# Oxygen pressure limit for active oxidation of silicon in molecular flow

**The annotated result.** Oxygen at pressure $p$ strikes hot silicon. Active oxidation removes silicon as vapour, $\mathrm{Si(s)}+\tfrac12\mathrm{O_2(g)}\to\mathrm{SiO(g)}$; passive oxidation leaves solid $\mathrm{SiO_2}$ behind. With gas and surface at the same temperature $T$, the change from active to passive comes at

$$p_{\rm crit}=\frac{p_{\rm eq}}{2s}\sqrt{\frac{M_{\rm O_2}}{M_{\rm SiO}}} .$$

Here $s$ is the probability that an impinging $\mathrm{O_2}$ molecule reacts, $p_{\rm eq}$ is an equilibrium pressure of SiO, and $M$ denotes molar mass. The comments below supply the steps behind each factor, then derive the same limit from a model with one surface patch and one counter.

## Comments on the factors

**On "impinging".** The flux $J$ counts molecules per area and time. For an ideal gas with a Maxwell distribution, number density $p/k_BT$ and molecular mass $m$, the flux onto a plane is

$$J=\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi m k_BT}} .$$

The integral runs over the velocity component towards the surface. At equal pressure and temperature, the heavier molecule has the smaller flux.

**On "equilibrium pressure".** The pressure $p_{\rm eq}$ belongs to the coexistence of silicon with its oxide,

$$\mathrm{Si(s)+SiO_2(s)\rightleftharpoons 2\,SiO(g)} .$$

For pure solids at unit activity and an ideal vapour, the equilibrium constant is $K=(p_{\rm eq}/p^\circ)^2$, with $p^\circ$ the standard pressure. Hence

$$p_{\rm eq}=p^\circ e^{-\Delta G^\circ/2RT},$$

where $\Delta G^\circ$ refers to the reaction as written, with two SiO. The amount of oxide does not enter. This independence becomes the central rule of the model below.

**On "maximum evaporation flux".** At equilibrium, as many SiO molecules leave the surface as condense on it. With unit condensation coefficient the condensing flux is the impinging flux at $p_{\rm eq}$, so the leaving flux is

$$J_{\max}=\frac{p_{\rm eq}}{\sqrt{2\pi m_{\rm SiO}k_BT}} .$$

Two premises carry this value over to the exposure: removing the vapour leaves the evaporation rate unchanged, and no evaporated SiO returns.

**On the factor 2.** One reacting $\mathrm{O_2}$ brings two oxygen atoms, and each SiO carries away one. The oxygen balance at the limit is therefore

$$2sJ_{\rm O_2}=J_{\max},\qquad \frac{2s\,p_{\rm crit}}{\sqrt{m_{\rm O_2}}}=\frac{p_{\rm eq}}{\sqrt{m_{\rm SiO}}} .$$

The common factor $\sqrt{2\pi k_BT}$ has cancelled, and solving for $p_{\rm crit}$ gives the result. Equating the fluxes of reacting $\mathrm{O_2}$ and leaving SiO without the 2 would double the limit.

**On the mass ratio.** The oxygen mass stands in the numerator because a heavier oxidant arrives more slowly and needs more pressure for the same flux. The root is 0.852. Inverting the ratio by mistake would multiply the limit by $M_{\rm SiO}/M_{\rm O_2}$, which is 1.38.

**On "equal temperature".** Let the gas arrive at $T_g$ while the surface is at $T_s$, and let the evaporation coefficient be $\alpha$. The same balance then reads

$$\frac{2s\,p_{\rm crit}}{\sqrt{m_{\rm O_2}T_g}}=\frac{\alpha\,p_{\rm eq}(T_s)}{\sqrt{m_{\rm SiO}T_s}},\qquad
p_{\rm crit}=\frac{\alpha\,p_{\rm eq}(T_s)}{2s}\sqrt{\frac{M_{\rm O_2}T_g}{M_{\rm SiO}T_s}} .$$

Here $p_{\rm crit}$ is the pressure of the arriving gas at $T_g$. At fixed $s$, colder gas lowers the limit, since it delivers more molecules per unit pressure.

## Numbers for the exposure

**At the stated temperature.** The surface and the gas are at 1000 °C, or 1273.15 K, and $s=$ 0.1. The ratio

$$\frac{p_{\rm crit}}{p_{\rm eq}}=\frac{1}{2s}\sqrt{\frac{M_{\rm O_2}}{M_{\rm SiO}}}$$

equals 4.26. It needs no value of $p_{\rm eq}$. The oxygen limit lies above the SiO equilibrium pressure whenever $s<\tfrac12\sqrt{M_{\rm O_2}/M_{\rm SiO}}$, a bound of 0.426, which the given $s$ satisfies.

**In pascals.** An absolute pressure requires $p_{\rm eq}$. The model takes an assumed value of 0.1 Pa, so the following pressures and rates belong to the model:

- The limit is $p_{\rm crit}=$ 0.426 Pa.
- The maximum SiO flux is 1.11 × 10¹⁷ cm⁻² s⁻¹.
- The impinging oxygen flux at the limit is 5.56 × 10¹⁷ cm⁻² s⁻¹.
- With an assumed gas temperature of 300 K and the same hot surface and $s$, the limit becomes 0.207 Pa.

**On "molecular flow".** The criterion adopted here is that the mean free path $\ell$ exceeds the distance $L$ from the wall to the surface. For hard-sphere oxygen with collision cross-section $\sigma$,

$$\ell=\frac{k_BT}{\sqrt2\,\sigma p} .$$

With assumed values $\sigma=$ 0.4 nm² and $L=$ 20 mm, the path at $p_{\rm crit}$ and equal temperatures is 72.9 mm. The model exposure therefore meets the criterion at its limit.

## One patch, one counter

**What is counted.** Take a surface patch of area $A$, and let $n=0,1,2,\dots$ be the number of oxygen atoms it holds. In terms of composition, $n=2$ is one $\mathrm{SiO_2}$ unit, which can leave as two SiO after taking one Si from the substrate. Two random events change $n$:

- A reacting $\mathrm{O_2}$ takes $n$ to $n+2$, at rate $a=sJ_{\rm O_2}A$.
- An evaporating SiO takes $n$ to $n-1$, at rate $b=J_{\max}A$ if $n\ge1$.

The events are independent, with constant rates. The evaporation rate does not depend on $n$ once oxygen is stored: this is the model's form of unit activity for the solids. The rule applies to the whole patch, including $n=1$, and $s$ has the same value in every state.

**From rates to a recursion.** Let $P_n$ be the stationary probability of state $n$, and write $r=a/b$. Draw a cut between the states up to $n$ and those above. Upward jumps across it start from $n$ or $n-1$; downward jumps start from $n+1$. Stationarity makes the two flows equal:

$$P_{n+1}=r\,(P_n+P_{n-1}),\qquad P_{-1}=0 .$$

The two terms on the right are the stoichiometric factor 2 at work: an arrival can cross the cut from two different states.

**Closed form.** Inserting $P_n\propto\lambda^n$ gives $\lambda^2-r\lambda-r=0$, with roots

$$\lambda_\pm=\frac{r\pm\sqrt{r^2+4r}}{2} .$$

The combination that satisfies the starting condition is

$$P_n=P_0\,\frac{\lambda_+^{\,n+1}-\lambda_-^{\,n+1}}{\lambda_+-\lambda_-} .$$

For $n=0$ the fraction is 1. For $n=1$ it is $\lambda_++\lambda_-=r$, as the recursion demands.

**Where the threshold comes from.** The roots have product $-r<0$ and sum $r>0$, so $\lambda_+$ is positive and $|\lambda_-|<\lambda_+$. The probabilities can be normalised if and only if $\lambda_+<1$. The polynomial $\lambda^2-r\lambda-r$ is negative at $\lambda=0$ and equals $1-2r$ at $\lambda=1$. Its positive root therefore lies below 1 precisely when $r<\tfrac12$. In terms of the fluxes,

$$\frac{a}{b}<\frac12\quad\Longleftrightarrow\quad 2sJ_{\rm O_2}<J_{\max}\quad\Longleftrightarrow\quad p<p_{\rm crit} .$$

The patch area has cancelled. One patch thus has the same critical pressure as the general flux balance, with no adjustment.

**Normalisation.** Put $x=p/p_{\rm crit}=2r$. Multiplying the recursion by $z^{n+1}$ and summing gives the generating function

$$G(z)=\sum_{n\ge0}P_nz^n=\frac{P_0}{1-rz-rz^2} .$$

The condition $G(1)=1$ yields $P_0=1-2r=1-x$. The mean stored number is

$$\langle n\rangle=G'(1)=\frac{3r}{1-2r}=\frac{3x}{2(1-x)}\qquad(x<1) .$$

The patch is free of oxygen for a fraction $1-x$ of the time, and this fraction falls linearly to zero at the limit.

**Above the limit.** At all times the mean obeys

$$\frac{d\langle n\rangle}{dt}=2a-b\,(1-P_0(t)) .$$

For $x\ge1$ there is no stationary distribution. The chain connects all its states and has bounded rates, so the convergence theorem for Markov chains then makes the probability of every single state tend to zero. The store grows past any fixed size, and $P_0(t)\to0$. The mean growth rate tends to $2a-b=b(x-1)$. At $x=1$ this rate tends to zero, although the store still outgrows every bound.

**Numbers for the patch.** For an assumed area $A=$ 1 nm², the evaporation rate is $b=$ 1110 s⁻¹. At the limit, $a=$ 556 s⁻¹, half as large. Three chosen pressures give:

| $p/p_{\rm crit}$ | $p$ (Pa) | $\lambda_+$ | $P_0$ at long times | $\langle n\rangle$ at long times | growth rate of $\langle n\rangle$ at long times (s⁻¹) |
|---|---|---|---|---|---|
| 0.5 | 0.213 | 0.640 | 0.500 | 1.50 | 0 |
| 0.9 | 0.383 | 0.933 | 0.100 | 13.5 | 0 |
| 1.2 | 0.511 | 1.13 | 0 | grows without bound | 222 |

The first two rows are active oxidation with a fluctuating, finite store. The third is passive: oxide accumulates.

## Comparison with the general statement

**Below the limit: evaporation.** The mean SiO flux from the patch is

$$\frac{b(1-P_0)}{A}=xJ_{\max}=2sJ_{\rm O_2} .$$

All oxygen that reacts leaves as SiO, which is the general balance for active oxidation. The same flux would come from an equilibrium vapour at pressure $xp_{\rm eq}$, below the coexistence pressure.

**Below the limit: oxide.** The general statement assigns no lasting oxide to active oxidation, whereas the patch holds $\langle n\rangle>0$. The two agree for a large area. Since $\langle n\rangle$ depends on $x$ and not on $A$, the stored amount per area, $\langle n\rangle/A$, tends to zero as $A\to\infty$ at fixed $x<1$.

**Above the limit.** The oxygen stored per area grows at the long-time rate

$$\frac{2a-b}{A}=2sJ_{\rm O_2}-J_{\max},$$

which does not depend on $A$. The small patch and the large surface therefore agree on the excess flux as well as on its sign.

Both curves bend at $p=p_{\rm crit}$: the oxygen flux leaving as SiO stops rising there, and the flux accumulating as oxide starts from zero. They show the long-time means per area in units of $J_{\max}$, against $p/p_{\rm crit}$ at fixed $s$ and equal, fixed gas and surface temperatures.

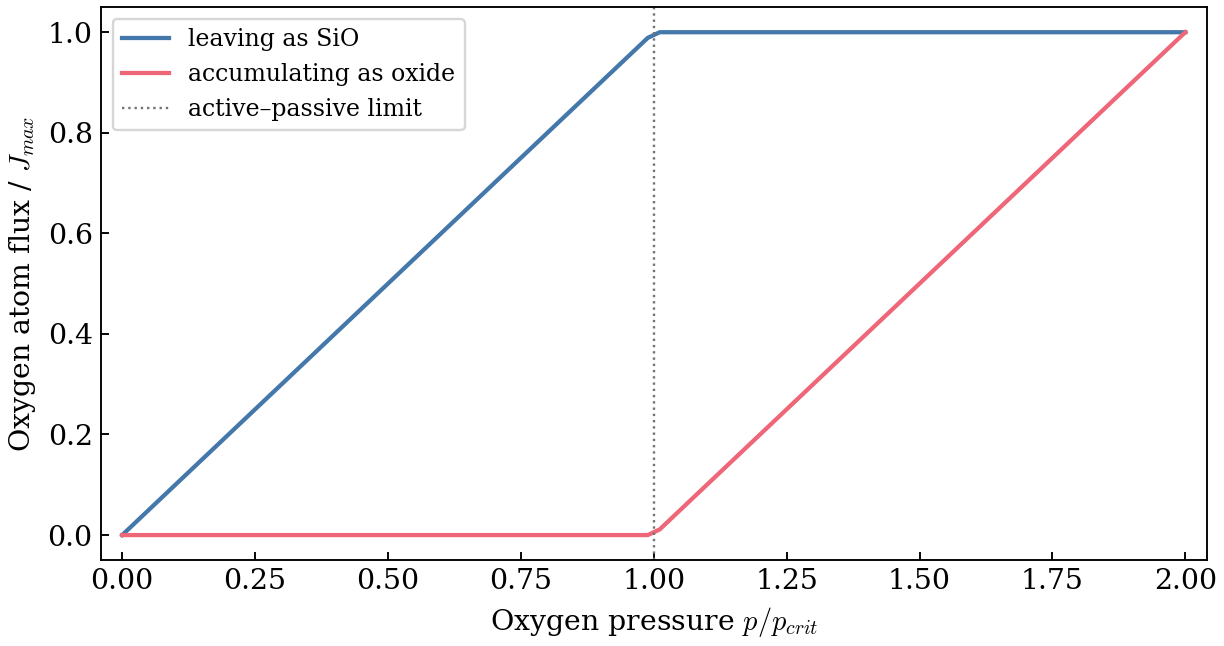

**Which $s$ sets the limit.** Let the reaction probability be $s_0>0$ on the clean patch and $s_1$ once oxygen is stored. Define $x_i=2s_iJ_{\rm O_2}/J_{\max}$. From $n=2$ onwards the recursion contains $s_1$ alone. For $s_0>0$ and $s_1>0$, a positive solution must include the $\lambda_+$ term, because a pure $\lambda_-$ term alternates in sign. The stability condition is thus $x_1<1$, and $s_1$ takes the place of $s$ in $p_{\rm crit}$. Summing the flow balances over all cuts gives

$$x_0P_0+x_1(1-P_0)=1-P_0,\qquad P_0=\frac{1-x_1}{1-x_1+x_0} .$$

The clean-surface probability changes how often the patch is clean, but leaves the critical pressure where it was. For $s_0=s_1$ the expression returns to $1-x$.

**Why the counter must be unbounded.** Set $s_1=0$, so that stored oxygen blocks further reaction. The patch then visits $n=0,1,2$, and

$$P_0=\frac{1}{1+x_0}$$

holds at every pressure: this three-state patch has no critical pressure. More generally, a finite chain whose states are all connected has a stationary distribution for any positive rates. A sharp limit between a steady store and endless growth therefore requires unlimited storage. One patch with one unbounded counter provides it, and its threshold is

$$p_{\rm crit}=\frac{p_{\rm eq}}{2s}\sqrt{\frac{M_{\rm O_2}}{M_{\rm SiO}}} .$$